# Ramp rate, sensing speed and imbalance offset of an NMOS latch

## Statement

Two identical NMOS transistors share a source whose voltage $V_s$ falls at a constant rate $S>0$. Each has its drain on one bit line and its gate on the other. The lines float at voltages $V_1$ and $V_2$, with constant capacitances to ground $C_1=C+\Delta C/2$ and $C_2=C-\Delta C/2$. The imbalance is $\delta=\Delta C/C>0$, and the signal is $v=V_1-V_2$, with initial value $v_0$.

A transistor with overdrive $x$ (gate–source voltage minus a constant threshold $V_T$) carries the current $\beta x_+^2/2$, where $x_+=\max(x,0)$. This saturation law is used for $|v|\le V_T$. With $x_i=V_i-V_s-V_T$, charge conservation gives

$$\frac{dx_1}{dt}=S-\frac{\beta x_{2+}^2}{2C_1},\qquad \frac{dx_2}{dt}=S-\frac{\beta x_{1+}^2}{2C_2}.\tag{1}$$

The common-mode overdrive is $u=(x_1+x_2)/2$, and the gain is $G=\partial v/\partial v_0$. The offset $V_{os}$ marks the decision boundary: line 1 ends high for $v_0>-V_{os}$, and line 2 for $v_0<-V_{os}$. Define

$$V_{ov}=\sqrt{\frac{2CS}{\beta}},\qquad \tau=\sqrt{\frac{C}{2\beta S}},\qquad\text{so that}\quad V_{ov}=2S\tau .\tag{2}$$

The following results hold to first order in $v$ and $\delta$.

**Nodes already following the ramp.** If $u=V_{ov}$ at $t=0$, then

$$G=e^{t/\tau},\qquad V_{os}=\delta S\tau,\qquad V_{os}\tau=\frac{\Delta C}{2\beta}.\tag{3}$$

**Start from threshold.** If $u=0$ at $t=0$, then

$$G=\cosh^2\frac{t}{2\tau},\qquad V_{os}=\frac23\,\delta S\tau,\qquad V_{os}\tau=\frac{\Delta C}{3\beta}.\tag{4}$$

In both cases the product is independent of $S$. Halving $\tau$ takes four times the ramp rate and doubles the offset.

## The example

The sense transistors have width $W$ = 1 µm, and the imbalance is 3 percent. The assumed model parameters are a channel length $L$ = 0.2 µm, a transconductance parameter $k'$ = 200 µA/V², a mean capacitance $C$ = 80 fF and a ramp rate $S$ = 0.2 V/ns. All numerical results belong to this model.

These values give $\beta=k'W/L$ = 1 mA/V², $\Delta C$ = 2.40 fF, $V_{ov}$ = 179 mV and $\tau$ = 0.447 ns.

The bit lines are precharged with both transistors off, and the falling source brings $u$ to zero at $t=0$. Required are the offset, the time to reach a gain of 10, and the decision for a test signal $v_0$ = −2.2 mV.

## A wrong attempt

**This attempt is wrong, and so are its three answers.**

**Line 1.** The source falls at rate $S$, so from $t=0$ the nodes fall at rate $S$ and each transistor carries the current $CS$.

**Line 2.** The square law $\beta u^2/2=CS$ gives $u=V_{ov}$. The transconductance is $g_m=\beta V_{ov}$, and $C/g_m=\tau$.

**Line 3.** Equal currents discharge the smaller capacitance faster, by $\delta S$ to first order. Adding the regenerative term gives

$$\frac{dv}{dt}=\frac{v}{\tau}+\delta S .$$

**Line 4.** The solution is

$$v=(v_0+\delta S\tau)\,e^{t/\tau}-\delta S\tau .$$

**Wrong answers.** The offset is $\delta S\tau$ = 2.68 mV. The required gain is reached at $\tau\ln G$ = 1.03 ns. The test signal is smaller in magnitude than this offset, so it changes sign and is misread, with bit line 1 ending high.

## The symptom

The attempt contradicts its initial condition. If nodes and source fall together from $t=0$, the overdrive keeps its initial value of zero, and so does the current. Yet the attempt needs $CS$ = 16 µA in each transistor to make the nodes fall.

The time scale shows the same defect. Equation (1) gives $du/dt\le S$, hence $u\le St$. The overdrive cannot reach $V_{ov}$ before $V_{ov}/S=2\tau$ = 0.894 ns. That is 87 percent of the claimed sensing time, throughout which the attempt takes $u=V_{ov}$.

## The faulty line

The fault lies in the first line of the attempt. The ramp prescribes the source voltage, whereas the nodes move at the rate set by the transistor current. Their mean falls at $\beta u^2/(2C)$, which is zero at threshold and rises to $S$ as $u$ approaches $V_{ov}$. The remaining three lines follow correctly from the first, so the attempt applies (3) before its premise is met.

## The mended derivation

### Common mode

Put $x_1=u+v/2$ and $x_2=u-v/2$ in (1). The function $x_+^2$ has a continuous derivative, so a first-order expansion in $v$ and $\delta$ holds through turn-on. For $u\ge0$ the mean and the difference of the two equations are

$$\frac{du}{dt}=S-\frac{\beta u^2}{2C},\qquad \frac{dv}{dt}=\frac{\beta u}{C}\,v+\delta\,\frac{\beta u^2}{2C}.$$

With $w=u/V_{ov}$ and the definitions (2), these become

$$\frac{dw}{dt}=\frac{1-w^2}{2\tau},\qquad \frac{dv}{dt}=\frac{w}{\tau}\,v+\delta S w^2 .\tag{5}$$

For $w(0)=1$ the first equation keeps $w=1$, and the second is the equation solved in the attempt. The growing term of that solution changes sign at $v_0=-\delta S\tau$. Since $S\tau^2=C/(2\beta)$, this proves (3).

For $w(0)=0$ the solution is instead

$$w=\tanh\frac{t}{2\tau},\tag{6}$$

and the nodes fall at the rate $Sw^2$.

### Signal and offset

The factor $1-w^2$ integrates the second equation of (5), because the terms in $v$ cancel:

$$\frac{d}{dt}\left[(1-w^2)\,v\right]=\delta S w^2(1-w^2)=2\delta S\tau\,w^2\frac{dw}{dt}.$$

Integration from $w=0$ gives $(1-w^2)v=v_0+\tfrac23\delta S\tau w^3$. Inserting (6),

$$v(t)=\cosh^2\frac{t}{2\tau}\left[v_0+\frac23\,\delta S\tau\tanh^3\frac{t}{2\tau}\right].\tag{7}$$

The prefactor is the gain. The bracket tends to $v_0+\tfrac23\delta S\tau$, whose sign decides the outcome. This proves (4).

The time to reach a gain $G$ is

$$t_G=2\tau\operatorname{arcosh}\sqrt G=\tau\ln G+2\tau\ln\left(1+\sqrt{1-1/G}\right).\tag{8}$$

The last term is the delay that the attempt misses. It tends to $\tau\ln4$ for large $G$.

### The factor 2/3 without linearisation

Define $a_1=\sqrt{2C_2S/\beta}$ and $a_2=\sqrt{2C_1S/\beta}$. Equation (1) then reads

$$\frac{dx_1}{dt}=S\left(1-\frac{x_{2+}^2}{a_2^2}\right),\qquad \frac{dx_2}{dt}=S\left(1-\frac{x_{1+}^2}{a_1^2}\right).$$

At the fixed point $(a_1,a_2)$ both nodes follow the ramp, with the constant difference $v=-(a_2-a_1)$. Differentiation shows that

$$H=x_1-\frac{x_{1+}^3}{3a_1^2}-x_2+\frac{x_{2+}^3}{3a_2^2}$$

is conserved. While both transistors are off, $H=v_0$.

Both overdrives rise as long as $x_1<a_1$ and $x_2<a_2$. If $x_1$ reaches $a_1$ first, $x_2$ falls from then on while $x_1$ keeps rising, so bit line 1 ends high. The reverse order leaves bit line 2 high. The dividing trajectory therefore approaches the fixed point, where $H=\tfrac23(a_1-a_2)$, and

$$V_{os}=\frac23\,(a_2-a_1)=\frac23\sqrt{\frac{2S}{\beta}}\left(\sqrt{C_1}-\sqrt{C_2}\right).\tag{9}$$

To first order $a_2-a_1=\delta S\tau$, which recovers (4). In the example, (9) exceeds the first-order offset by the fraction 2.8 × 10⁻⁵.

## Size of the error

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Offset (mV) | 2.68 | 1.79 |
| Offset times $\tau$ (mV ns) | 1.20 | 0.800 |
| Time to a gain of 10 (ns) | 1.03 | 1.63 |
| Gain at 1.03 ns | 10 | 3.02 |
| Test signal of −2.2 mV | misread | read correctly |

The attempt overstates the offset by 50 percent. It predicts a misread for every negative signal whose magnitude lies between 1.79 and 2.68 mV, although the model latch resolves these signals correctly.

The two solutions carry the same test signal, $v_0$ = −2.2 mV, in opposite directions. The plot shows $v(t)$ for $\delta$ = 3 percent and $S$ = 0.2 V/ns. In the attempt the signal crosses zero at 0.77 ns and bit line 1 ends high, whereas the mended result (7) starts with zero slope, stays negative and grows in magnitude, leaving bit line 2 high.

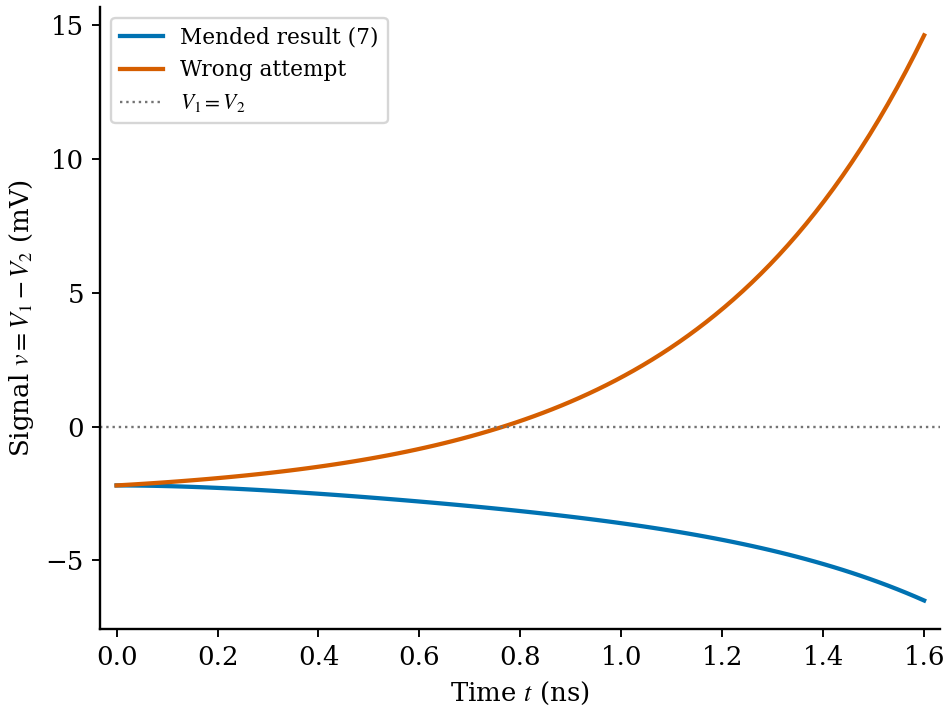

It also understates the sensing time by 0.597 ns, or 37 percent of the correct value. At the claimed sensing time the nodes are falling at 67 percent of the ramp rate, and the gain is too low by a factor of 3.31.

By (3), (4) and (8), the ratio of wrong to correct value is $3/2$ for the offset and $\ln G/(2\operatorname{arcosh}\sqrt G)$ for the time. Neither ratio contains $S$, so a slower ramp leaves both relative errors unchanged.